Question: Two erosion rings on one Al target: which radius sets the flat-film distance?

My Al target erodes in two concentric rings with radii R₁ = 30 mm and R₂ = 60 mm. The substrate is parallel to the target, centred on the same axis, at h = 70 mm. For a single ring of radius R, I know the rule that the film is flat to second order in the distance l from the axis when h = √2 R. Which radius do I insert when there are two rings? And is there a small set of point emitters that I can add up by hand to see where the rule comes from?

Answer:

Neither radius alone, and not their mean either. Each ring contributes its own l² term, and the share of metal coming from each ring decides where the two terms cancel. Three point emitters per ring are enough to show this.

**Premises**

Each emitter is small and follows the cosine law: of a mass M leaving it, M cos θ/π goes into unit solid angle at angle θ from the normal. Atoms fly straight and stick where they land. The rings are thin and emit evenly along their circumference. The film density is ρ; it cancels in all thickness ratios below.

**One emitter**

At lateral distance s from the emitter, the path length is r = √(h² + s²) and cos θ = h/r. A second factor cos θ comes from the tilt of the receiving surface, so the thickness is

d = (M/(πρ)) h²/(h² + s²)².

Put the emitter at radius R and let φ be the angle, seen from the axis, between emitter and film point. Then s² = l² + R² − 2lR cos φ. With

A = h² + l² + R², B = 2lR,

this becomes d = (M h²/(πρ)) F, where F = 1/(A − B cos φ)². Since A − B = h² + (l − R)² > 0, F is finite.

**Three emitters, in closed form**

Share M equally among three emitters spaced by 2π/3, and measure φ from one of them. The three cosines c₁, c₂, c₃ are the roots of 4c³ − 3c − C = 0, with C = cos 3φ. Hence

P(A) = (A − Bc₁)(A − Bc₂)(A − Bc₃) = A³ − (3/4)AB² − (1/4)B³C.

The sum of the 1/(A − Bcₖ)² is −d(P′/P)/dA = (P′² − PP″)/P², with primes for derivatives in A at fixed B. One third of it is the mean:

F₃ = [A⁴ + (1/2)AB³C + (3/16)B⁴] / [A³ − (3/4)AB² − (1/4)B³C]².

**The continuous ring**

The mean of 1/(A − B cos φ) over a full turn is 1/√(A² − B²). Taking −d/dA gives

F_ring = A/(A² − B²)^(3/2),

or, written out,

d(l) = (M/(πρ)) h² (h² + l² + R²) / [(h² + l² + R²)² − 4l²R²]^(3/2).

The same formula holds for one fixed emitter of constant emission rate at distance R from the axis of a substrate that turns at constant speed through whole turns, because the emitted mass is then spread evenly over φ.

**Why three emitters suffice**

Expand in B:

1/(A − Bc)² = 1/A² + 2Bc/A³ + 3B²c²/A⁴ + 4B³c³/A⁵ + …

For three emitters the means of c, c² and c³ are 0, 1/2 and C/4. For the ring they are 0, 1/2 and 0. The two models therefore agree through l². With a = h² + R², both give

F = 1/a² + 2(2R² − h²) l²/a⁴ + …

The l² term vanishes at h = √2 R, in every direction.

Fewer equal, evenly spaced emitters fail:
- One emitter leaves a term linear in l, 4lR cos φ/a³.
- Two opposite emitters have mean c² = cos²φ. At φ = π/2 their l² coefficient is −2/a³, which no h removes.

The models part at the next order. At h = √2 R, relative to the centre:
- three emitters: 1 + (8/27) cos 3φ (l/R)³ + …
- ring: 1 − (5/27)(l/R)⁴ + …

**Now your two rings**

Let f₁ and f₂ = 1 − f₁ be the fractions of the total emitted mass that leave the inner and outer ring. Thicknesses add, so the l² term vanishes when

f₁(2R₁² − h²)/(h² + R₁²)⁴ + f₂(2R₂² − h²)/(h² + R₂²)⁴ = 0.

If both rings emit, the two terms must have opposite signs. This places h between √2 R₁ = 42.4 mm and √2 R₂ = 84.9 mm. Your distance lies in that interval, so the condition can be solved for the split:

f₁/f₂ = (2R₂² − h²)(h² + R₁²)⁴ / [(h² − 2R₁²)(h² + R₂²)⁴] = 0.161.

That means f₁ = 0.139 and f₂ = 0.861.

For this split the mass-weighted mean radius is 55.8 mm. Inserting it into √2 R would give 79.0 mm instead of your 70 mm, so the mean radius is the wrong thing to insert.

The plot below shows the inner-ring fraction f₁ that makes the l² term vanish at each distance h, for R₁ = 30 mm and R₂ = 60 mm, next to the fraction that the mean-radius rule would ask for. The two agree only towards the ends of the interval, where a single ring emits; in between, the true f₁ is always the smaller one. At your distance the mean-radius rule would ask for f₁ = 0.350 instead of 0.139.

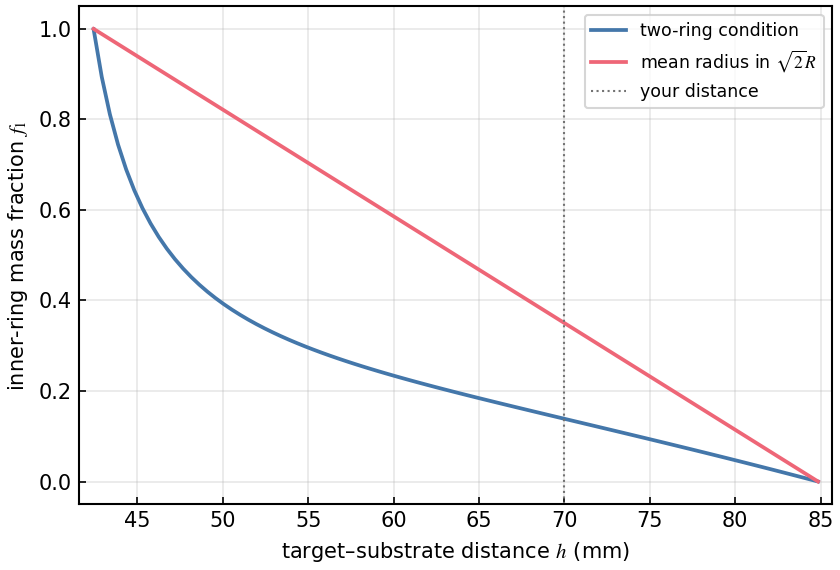

**Six emitters against two full rings**

Put three emitters on each ring, at the same three angles, and weight the two values of F₃ by f₁ and f₂. The table gives d(l)/d(0) at h = 70 mm with the split above. The direction φ = 0 points towards an emitter on each ring; φ = π/3 points midway between two.

l (mm) | two full rings | six emitters, φ = 0 | six emitters, φ = π/3
10 | 0.9998 | 1.0021 | 0.9975
20 | 0.9972 | 1.0143 | 0.9802
30 | 0.9863 | 1.0371 | 0.9367

The six-emitter values lie above the ring values in the first direction and below them in the second, as the sign of the cos 3φ term requires. Averaging the six-emitter film over φ, by turning the substrate evenly through whole turns at constant emission rates, gives the two-ring column, since each emitter then traces out its full ring.

So, at your fixed distance, the quantity to set is the mass split: f₁/f₂ = 0.161. If f₁ goes to zero, the condition returns h = √2 R₂; if f₂ goes to zero, it returns h = √2 R₁. The one-ring rule is contained in both limits.